\section*{Storage time of a step-recovery diode after a finite forward pulse}

\textbf{Lecturer:} A silicon step-recovery diode has a stored-charge lifetime \(\tau=100\)~ns. It carries a forward current \(I_F=30\)~mA for \(t_F=50\)~ns, and then a reverse current of magnitude \(I_R=20\)~mA is demanded for \(t_R=50\)~ns. The terminal current \(i\) counts as positive in the forward direction, while \(I_F\) and \(I_R\) are positive magnitudes. The excess charge stored in the diode is \(Q\ge 0\), and the forward pulse starts at \(t=0\) with \(Q(0)=0\). The storage time \(t_s\) runs from the current reversal at \(t=t_F\) to the instant at which \(Q\) reaches zero. During that time the drive circuit holds the reverse current at \(I_R\). The claim is
\begin{equation}
t_s=\tau\ln\!\left[1+\frac{I_F}{I_R}\left(1-e^{-t_F/\tau}\right)\right].
\label{eq:result}
\end{equation}

\textbf{Student:} I don't see why a logarithm is needed. The pulse puts in the charge \(I_Ft_F\), and the reverse current takes it out at the rate \(I_R\). That gives \(t_s=I_Ft_F/I_R=75\)~ns, which is longer than the reverse pulse, so the diode would never recover within it.

\textbf{Lecturer:} Your balance has two entries, charge in and charge out through the terminals. Recombination is a third entry, and it acts during both pulses. I'll derive the result first from a rate equation for the total charge, and then from the fates of individual carriers.

\subsection*{First derivation: the rate equation for the total charge}

\textbf{Lecturer:} Take as a premise that the stored charge recombines at the rate \(Q/\tau\), with the same constant \(\tau\) in both pulses. Take also that the whole terminal current goes into the stored charge, with none spent on charging the depletion layer. Then
\begin{equation}
\frac{dQ}{dt}=i(t)-\frac{Q}{\tau}.
\label{eq:balance}
\end{equation}

\textbf{Student:} With \(i=I_F\) I set the derivative to zero and get \(Q=I_F\tau\). Why not start the reverse phase from that value?

\textbf{Lecturer:} Setting the derivative to zero describes a steady state, and the pulse has to last long enough to reach it. For a finite pulse we solve the equation. Multiply (\ref{eq:balance}) by \(e^{t/\tau}\), and the terms in \(Q\) combine into one derivative:
\begin{equation}
\frac{d}{dt}\left(Q\,e^{t/\tau}\right)=I_F\,e^{t/\tau}.
\end{equation}
Integrate from \(0\) to \(t_F\) with \(Q(0)=0\), then divide by \(e^{t_F/\tau}\). The charge at the reversal is
\begin{equation}
Q_0\equiv Q(t_F)=I_F\tau\left(1-e^{-t_F/\tau}\right).
\label{eq:q0}
\end{equation}
For our pulse the bracket equals 0.393, so the diode holds that fraction of its steady-state charge when the current reverses.

\textbf{Student:} Now the second phase worries me. A charge with lifetime \(\tau\) decays as an exponential, and an exponential doesn't reach zero. By that argument the storage time is infinite.

\textbf{Lecturer:} That argument describes \(i=0\), an open circuit. Here \(i=-I_R\). Let \(s=t-t_F\) be the time since the reversal, so that
\begin{equation}
\frac{dQ}{ds}=-\left(I_R+\frac{Q}{\tau}\right).
\label{eq:reverse}
\end{equation}
As long as \(Q\ge 0\), the right side is at most \(-I_R\). The charge therefore falls at least as fast as a straight line of slope \(-I_R\), and it reaches zero no later than \(s=Q_0/I_R\).

\textbf{Student:} So the time is finite, but you still have to find it.

\textbf{Lecturer:} Since \(Q\) falls steadily, it can replace \(s\) as the variable of integration. Each step \(dQ\) takes the time \(ds=-dQ/(I_R+Q/\tau)\). Adding these times from \(Q_0\) down to zero, and using the minus sign to exchange the limits, gives
\begin{equation}
t_s=\int_0^{Q_0}\frac{dQ}{I_R+Q/\tau}
=\tau\ln\!\left(1+\frac{Q_0}{I_R\tau}\right).
\label{eq:integral}
\end{equation}
The integral follows from the substitution \(u=I_R+Q/\tau\), for which \(dQ=\tau\,du\). Insert (\ref{eq:q0}) for \(Q_0\): the factor \(\tau\) cancels inside the logarithm, and (\ref{eq:result}) results. With our values \(t_s=46.4\)~ns, which is shorter than the reverse pulse.

\subsection*{Second derivation: a ledger of surviving carriers}

\textbf{Student:} Everything there hangs on one differential equation. If I doubt it, I have to doubt the logarithm. Can you get the result without writing a rate equation for \(Q\)?

\textbf{Lecturer:} Yes, by following carriers instead of the total. The premise is now a survival law. A carrier present in the diode at some instant escapes recombination for a further time \(s\) with probability
\begin{equation}
P(s)=e^{-s/\tau},
\label{eq:survival}
\end{equation}
whatever its age and however many other carriers are present. Each group of carriers is taken to be so numerous that its surviving fraction equals this probability.

\textbf{Student:} That covers recombination. The reverse current also removes carriers, and those are no longer there to survive anything.

\textbf{Lecturer:} Give them somewhere to go. Imagine a second sample, the twin, with the same survival law. Every carrier that the reverse current extracts from the diode is placed in the twin at once. Moving a carrier doesn't change its chance of surviving until a later time, so the diode and the twin together hold as many carriers as the diode would hold without any extraction.

Let \(T=t_F+t_s\) be the instant at which the diode becomes empty. The charge injected between \(t'\) and \(t'+dt'\) is \(I_F\,dt'\), and the fraction \(e^{-(T-t')/\tau}\) of it survives until \(T\). The two samples together then hold
\begin{equation}
Q_{\mathrm{both}}=\int_0^{t_F}I_F\,e^{-(T-t')/\tau}\,dt'
=I_F\tau\,e^{-t_s/\tau}\left(1-e^{-t_F/\tau}\right).
\label{eq:both}
\end{equation}

\textbf{Student:} And the twin alone?

\textbf{Lecturer:} It receives the charge \(I_R\,dt'\) in each interval between \(t_F\) and \(T\), and the same law applies there:
\begin{equation}
Q_{\mathrm{twin}}=\int_{t_F}^{T}I_R\,e^{-(T-t')/\tau}\,dt'
=I_R\tau\left(1-e^{-t_s/\tau}\right).
\label{eq:twin}
\end{equation}
The diode is empty at \(T\), so all survivors are in the twin and \(Q_{\mathrm{both}}=Q_{\mathrm{twin}}\). Divide this equality by \(\tau\) and multiply it by \(e^{t_s/\tau}\):
\begin{equation}
I_F\left(1-e^{-t_F/\tau}\right)=I_R\left(e^{t_s/\tau}-1\right).
\label{eq:ledger}
\end{equation}
The left side doesn't contain \(t_s\). The right side rises steadily from zero without bound as \(t_s\) grows, so there is one solution. Solving for the exponential and taking the logarithm gives (\ref{eq:result}) again.

\textbf{Student:} You skipped something. The reverse current might take the newest carriers first, or the oldest. Surely the twin's content depends on which ones it gets.

\textbf{Lecturer:} It would under another survival law. Let \(S(a)\) be the probability that a carrier reaches age \(a\). A carrier of age \(a\) then survives a further time \(s\) with probability \(S(a+s)/S(a)\). For \(S(a)=e^{-a/\tau}\) this ratio is \(e^{-s/\tau}\), and the age has dropped out. For comparison, take \(S(a)=e^{-(a/\tau)^2}\):
\begin{equation}
\frac{S(a+s)}{S(a)}=e^{-(s^2+2as)/\tau^2}.
\end{equation}
Here an older carrier has a smaller chance of surviving the same further time, and the order of extraction would matter. The exponential law removes that dependence, provided that the extraction doesn't select carriers by when they are going to recombine.

\subsection*{Testing the result against the objections}

\textbf{Student:} My first estimate still looks sensible to me. If the formula is right, it should contain my estimate somewhere.

\textbf{Lecturer:} It does, as the limit without recombination. Let \(\tau\to\infty\) at fixed \(t_F\). Then \(1-e^{-t_F/\tau}\) tends to \(t_F/\tau\), the logarithm tends to its small argument, and
\begin{equation}
\lim_{\tau\to\infty}t_s=\frac{I_Ft_F}{I_R}.
\end{equation}
For finite \(\tau\), the inequalities \(\ln(1+x)<x\) and \(1-e^{-x}<x\), both valid for \(x>0\), give \(t_s<I_Ft_F/I_R\). Your estimate is thus an upper bound.

\textbf{Student:} Then show me where the missing charge went.

\textbf{Lecturer:} The forward pulse delivers \(I_Ft_F\). Of this, \(Q_0\) remains at the reversal, so \(I_Ft_F-Q_0\) has recombined during the pulse. The reverse current then extracts \(I_Rt_s\), and the remaining \(Q_0-I_Rt_s\) recombines during storage. In numbers:

\begin{center}
\begin{tabular}{lr}
Entry & Charge (nC)\\ \hline
Delivered by the forward pulse & 1.5000\\
Recombined during the forward pulse & 0.3196\\
Extracted by the reverse current & 0.9277\\
Recombined during storage & 0.2527
\end{tabular}
\end{center}

The last three entries add up to the first.

\textbf{Student:} Suppose I go the other way and use the storage time to find the lifetime. I'd take the long-pulse formula, because it has no \(t_F\) in it.

\textbf{Lecturer:} The long-pulse formula is the limit \(t_F\to\infty\) of (\ref{eq:result}):
\begin{equation}
t_s^{\infty}=\tau\ln\!\left(1+\frac{I_F}{I_R}\right).
\end{equation}
For our diode it gives 91.6~ns, more than the storage time after the finite pulse. If you put the finite-pulse value \(t_s=46.4\)~ns into it and solve for the lifetime, you obtain
\begin{equation}
\tau_{\mathrm{app}}=\frac{t_s}{\ln(1+I_F/I_R)},
\end{equation}
which is 50.6~ns instead of the 100~ns we started from. The error comes from crediting the diode with the steady-state charge \(I_F\tau\) when it holds \(Q_0\).

The long-pulse limit \(t_F\to\infty\) of (\ref{eq:result}) appears as the horizontal line in the plot of \(t_s\) against \(t_F\), where \(\tau=100\)~ns, \(I_F=30\)~mA and \(I_R=20\)~mA are held fixed. For short pulses the full result follows your first estimate \(I_Ft_F/I_R\), and for long ones it levels off at \(t_s^{\infty}\). It stays below both throughout, and the gap to the horizontal line shows how far the long-pulse formula overstates the storage time after a short pulse.

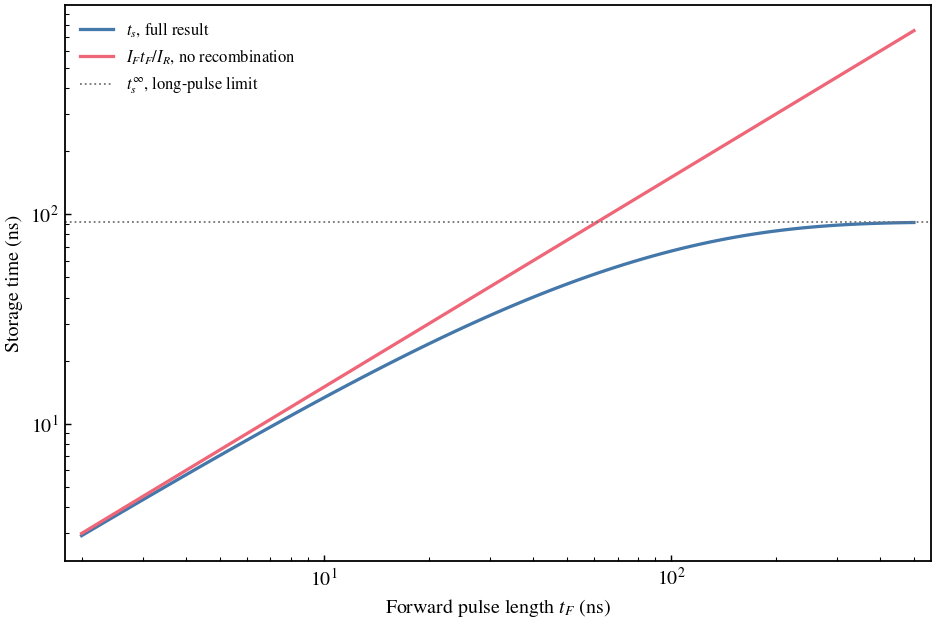

\textbf{Student:} One pulse is fine. In a train of pulses, though, the next one might start with charge left over, and then \(Q(0)=0\) is wrong.

\textbf{Lecturer:} Add the premise that the diode blocks once \(Q=0\), so that the charge stays at zero for the rest of the reverse pulse. Because \(t_s<t_R\) here, each reverse pulse empties the diode before the next forward pulse begins. Every forward pulse then starts from \(Q=0\), and the same \(t_s\) follows each of them.

\subsection*{What each route assumes}

\textbf{Student:} I suspect that the second derivation is the first one in disguise.

\textbf{Lecturer:} Compare the premises. Both routes share these:
\begin{itemize}
\item The diode is empty at \(t=0\), and the current switches instantly at \(t=0\) and \(t=t_F\).
\item The forward current is constant during its pulse, and the reverse current is constant during storage.
\item No current is spent on charging the depletion layer.
\item Storage ends when the total charge \(Q\) is zero. The positions of the carriers don't enter.
\end{itemize}
The first route adds that the total recombination rate is \(Q/\tau\) with constant \(\tau\). The second adds the survival law (\ref{eq:survival}) for each carrier, large numbers of carriers, and an extraction that doesn't select by future recombination.

\textbf{Student:} Those two additions sound like the same statement.

\textbf{Lecturer:} One implies the other, but not the reverse. Under the survival law, each carrier present recombines within \(dt\) with probability \(dt/\tau\). Summed over all carriers, this is the rate \(Q/\tau\), so the second premise implies the first.

Now imagine a diode in which recombination removes the oldest carriers first, at the total rate \(Q/\tau\). Equation (\ref{eq:balance}) holds, and the first derivation goes through unchanged. Yet a carrier's chance of surviving now depends on its age, so (\ref{eq:survival}) fails. The first route therefore assumes less about individual carriers.

\textbf{Student:} What if the reverse current varies in time?

\textbf{Lecturer:} Both routes extend to such a current. Let its magnitude be \(i_R(s)\ge 0\). The twin then holds the integral of \(i_R(s)\,e^{-(t_s-s)/\tau}\) over the storage time, and the survivors of the forward pulse amount to \(Q_0e^{-t_s/\tau}\). Equating the two and multiplying by \(e^{t_s/\tau}\) gives
\begin{equation}
\int_0^{t_s}i_R(s)\,e^{s/\tau}\,ds=Q_0,
\label{eq:general}
\end{equation}
where \(t_s\) is the first time at which the equality holds. For constant \(i_R=I_R\) this reduces to (\ref{eq:ledger}). The first route gives the same condition: set \(i=-i_R(s)\) in (\ref{eq:balance}), multiply by \(e^{s/\tau}\), and integrate over the storage time, in which \(Q\) falls from \(Q_0\) to zero.

\textbf{Student:} And if the lifetime itself depends on how much charge is stored?

\textbf{Lecturer:} Then the first route is the one to extend. With a positive, continuous \(\tau(Q)\), the separation of variables still works:
\begin{equation}
t_s=\int_0^{Q_0}\frac{dQ}{I_R+Q/\tau(Q)},
\end{equation}
with \(Q_0\) taken from the forward rate equation for the same \(\tau(Q)\). The ledger loses its footing in that case, because extracting one carrier changes the survival chances of those left behind, and the two samples together no longer match a diode without extraction. With constant \(\tau\) and constant currents, both routes lead to (\ref{eq:result}).